# Appendix: Binomial isotopologue distributions in stepwise exchange

## Model and result

A molecule has $N$ equivalent hydrogen sites, all occupied by H at $t=0$. It exchanges atoms with a pool in which the fraction of D among the hydrogen atoms is $p_\infty$, with $0<p_\infty\le 1$. The pool is so large that $p_\infty$ is treated as constant.

Exchange events strike each molecule at random with constant rate $k$. An event selects one of the $N$ sites with probability $1/N$, removes its atom and inserts an atom drawn from the pool. The rate $k$ counts every event, including those that insert the same isotope as they remove. Neither the rate nor the choice of site depends on the isotopes present.

Let $d_i(t)$ be the fraction of molecules that carry $i$ atoms of D. The result is

$$d_i=\binom{N}{i}p^i(1-p)^{N-i},\qquad p(t)=p_\infty\left(1-e^{-kt/N}\right),$$

and, for $1\le i\le N-1$ and every finite $t>0$,

$$\frac{d_i^2}{d_{i-1}d_{i+1}}=\frac{(i+1)(N-i+1)}{i(N-i)}.$$

At $t=0$ the ratio is undefined, because $d_i=0$ for all $i\ge1$.

## Derivation 1: rate equations and a generating function

**Rate equations.** A molecule with $i$ D atoms gains one when an event selects one of its $N-i$ H atoms and inserts D. It loses one when an event selects one of its $i$ D atoms and inserts H. The rates of these two steps are

$$\frac{k}{N}p_\infty(N-i)\quad\text{and}\quad\frac{k}{N}(1-p_\infty)\,i .$$

With $d_{-1}=d_{N+1}=0$, the balance for each isotopologue is

$$\frac{\mathrm{d}d_i}{\mathrm{d}t}=\frac{k}{N}\Big[p_\infty(N-i+1)d_{i-1}+(1-p_\infty)(i+1)d_{i+1}-\big(p_\infty(N-i)+(1-p_\infty)i\big)d_i\Big].$$

**One equation for all isotopologues.** Define $G(z,t)=\sum_{i=0}^{N}d_i(t)z^i$. Multiplication of the balance by $z^i$ and summation turn the three terms in the bracket into

- $p_\infty z\,(NG-z\,\partial_zG)$,
- $(1-p_\infty)\,\partial_zG$,
- $-p_\infty(NG-z\,\partial_zG)-(1-p_\infty)z\,\partial_zG$.

Their sum has the factor $z-1$. With $u=1-p_\infty+p_\infty z$,

$$\frac{\partial G}{\partial t}=\frac{k}{N}(z-1)\left[Np_\infty G-u\,\frac{\partial G}{\partial z}\right],\qquad G(z,0)=1.$$

**Removal of the source term.** Set $G=u^NF$. Since $\partial_zu=p_\infty$, the term $Np_\infty G$ cancels, which leaves

$$\frac{\partial F}{\partial t}+\frac{k}{N}(z-1)u\,\frac{\partial F}{\partial z}=0.$$

Thus $F$ is constant along curves that obey $\mathrm{d}z/\mathrm{d}t=(k/N)(z-1)u$. Take $0<z\le1$, where $u>0$, and introduce $w=(z-1)/u$. Then

$$\frac{\mathrm{d}w}{\mathrm{d}z}=\frac{u-p_\infty(z-1)}{u^2}=\frac{1}{u^2},\qquad \frac{\mathrm{d}w}{\mathrm{d}t}=\frac{k}{N}\,w .$$

Along a curve $w\,e^{-kt/N}$ is constant, so $F=f\!\left(w\,e^{-kt/N}\right)$ for some function $f$.

**Initial condition.** From $u=1+p_\infty(z-1)=1+p_\infty wu$ follows $u=1/(1-p_\infty w)$. At $t=0$, $F=u^{-N}$, hence $f(w)=(1-p_\infty w)^N$. Therefore

$$G=u^N\left(1-p_\infty w\,e^{-kt/N}\right)^N=\left[u-p_\infty(z-1)e^{-kt/N}\right]^N=\left[1-p+pz\right]^N,$$

with $p=p_\infty(1-e^{-kt/N})$. Both sides are polynomials in $z$ that agree on an interval, so their coefficients agree. The binomial theorem gives the stated $d_i$.

**The ratio.** For finite $t>0$, $0<p<1$. The powers of $p$ and of $1-p$ cancel in $d_i^2/(d_{i-1}d_{i+1})$, and

$$\frac{\binom{N}{i}}{\binom{N}{i-1}}\cdot\frac{\binom{N}{i}}{\binom{N}{i+1}}=\frac{N-i+1}{i}\cdot\frac{i+1}{N-i}.$$

## Derivation 2: event histories of the sites

This route uses no differential equation for the isotopologues. It follows the sites of one molecule and counts the events that strike them.

**Independence of the sites.** Events occur at constant rate $k$ without memory, so their total number $n$ up to time $t$ has the Poisson distribution with mean $kt$. Given $n$, the numbers $n_1,\dots,n_N$ of events at the individual sites are multinomial with probability $1/N$ for each site. With $n=\sum_jn_j$, the joint probability is

$$e^{-kt}\frac{(kt)^n}{n!}\cdot\frac{n!}{\prod_jn_j!}\,\frac{1}{N^n}=\prod_{j=1}^{N}e^{-kt/N}\frac{(kt/N)^{n_j}}{n_j!}.$$

The product form shows that the counts at different sites are independent, each with mean $kt/N$.

**State of one site.** A site that no event has struck still holds its original H. This has probability $e^{-kt/N}$. A site struck at least once holds the atom inserted by its last event, and that atom is D with probability $p_\infty$, whatever the number of earlier events. Hence the site holds D with probability

$$p=p_\infty\sum_{m=1}^{\infty}e^{-kt/N}\frac{(kt/N)^m}{m!}=p_\infty\left(1-e^{-kt/N}\right).$$

**State of the molecule.** The counts are independent, and so are the isotopes drawn from the pool. The final states of the sites are therefore independent. A specified set of $i$ sites holds D, while the other sites hold H, with probability $p^i(1-p)^{N-i}$. There are $\binom{N}{i}$ such sets, which gives the binomial $d_i$.

**The ratio.** Let $g_i=d_i/\binom{N}{i}=p^i(1-p)^{N-i}$. For $0<p<1$ this is a geometric sequence in $i$, so $g_i^2=g_{i-1}g_{i+1}$. Restoring the binomial coefficients gives the stated ratio.

The converse also holds. If all $d_i$ are positive and all $N-1$ ratios have the stated values, then $g_i$ is geometric. Normalisation, $\sum_id_i=1$, then makes $d_i$ binomial, with $p/(1-p)=g_{i+1}/g_i$. The ratios thus test the binomial form without a value of $k$, $t$ or $p_\infty$.

## Example: six sites in a disilane model

Consider a model of disilane, Si₂H₆, with $N=6$ equivalent sites and stepwise exchange with a deuterium-rich pool. The assumed parameters are $k=$ 0.02 s⁻¹ and $p_\infty=$ 0.9. At the three times in the table, $p$ is 0.163, 0.569 and 0.855.

| $i$ | $d_i$ at 60 s | $d_i$ at 300 s | $d_i$ at 900 s | $d_i^2/(d_{i-1}d_{i+1})$ |
|---|---|---|---|---|
| 0 | 0.343 | 0.00642 | 9.22 × 10⁻⁶ | – |
| 1 | 0.402 | 0.0508 | 3.27 × 10⁻⁴ | 12/5 |
| 2 | 0.196 | 0.168 | 0.00482 | 15/8 |
| 3 | 0.0509 | 0.295 | 0.0380 | 16/9 |
| 4 | 0.00744 | 0.292 | 0.168 | 15/8 |
| 5 | 5.80 × 10⁻⁴ | 0.154 | 0.397 | 12/5 |
| 6 | 1.89 × 10⁻⁵ | 0.0339 | 0.391 | – |

The fractions change with time, while the last column applies to all three times.

Does every deuterated isotopologue pass through a maximum during the exchange? The figure shows $d_1$ to $d_6$ against time for $N=6$, $k=$ 0.02 s⁻¹ and $p_\infty=$ 0.9. The fractions $d_1$ to $d_5$ peak one after another in order of $i$ and then decline, whereas $d_6$ rises throughout.

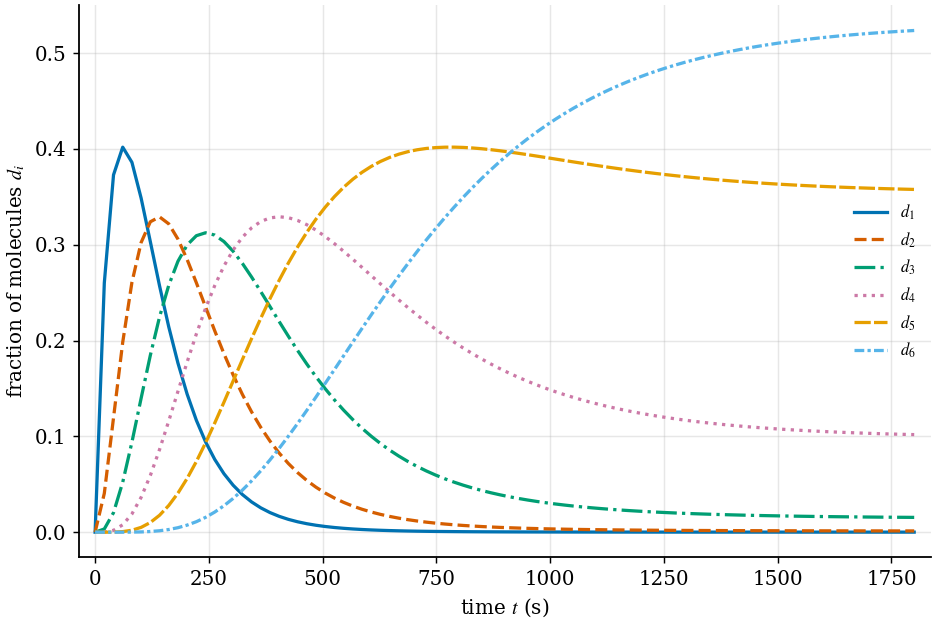

## What each route assumes

Both routes use the model stated at the start: one atom per event, equally likely sites, memoryless events with the same $k$ for every molecule, an all-H start and a constant pool composition. They use these premises differently.

**Derivation 1** needs transition rates that depend on the number $i$ of D atoms, and not on their arrangement. This closes the equations for $d_i$. The $d_i$ are probabilities, or equivalently expected fractions in a population of molecules.

**Derivation 2** needs event times and site choices that are independent of the isotopes, and independent draws from the pool. These premises give the Poisson counts and the independent final states.

The rate equations also show which premises the binomial form can spare. Let each H site turn into D at rate $a$ and each D site into H at rate $b$, independently of the other sites. The generating function then obeys

$$\frac{\partial G}{\partial t}=(z-1)\left[NaG-(az+b)\frac{\partial G}{\partial z}\right].$$

Insertion of $G=[1+p(z-1)]^N$ reduces this to

$$\frac{\mathrm{d}p}{\mathrm{d}t}=a-(a+b)p,\qquad p(0)=0,$$

even if $a$ and $b$ are prescribed functions of time. The binomial form and the ratio therefore survive two changes.

- **Changing pool.** If $p_\infty(t)$ is a prescribed function, then $a=kp_\infty(t)/N$ and $b=k[1-p_\infty(t)]/N$, so $\mathrm{d}p/\mathrm{d}t=(k/N)[p_\infty(t)-p]$.
- **Isotope effect at the struck site.** If D is removed more slowly than H by a factor $\kappa$, then $a=kp_\infty/N$ and $b=k(1-p_\infty)/(\kappa N)$. For constant rates, $p=\dfrac{a}{a+b}\left(1-e^{-(a+b)t}\right)$.

In the second case the total event rate of a molecule depends on $i$, so the Poisson count of Derivation 2 no longer applies as written. For an assumed $\kappa=$ 3, the disilane model gives $p=$ 0.585 at 300 s, instead of 0.569, with the same ratios. Agreement with the ratios therefore does not establish the absence of such an isotope effect.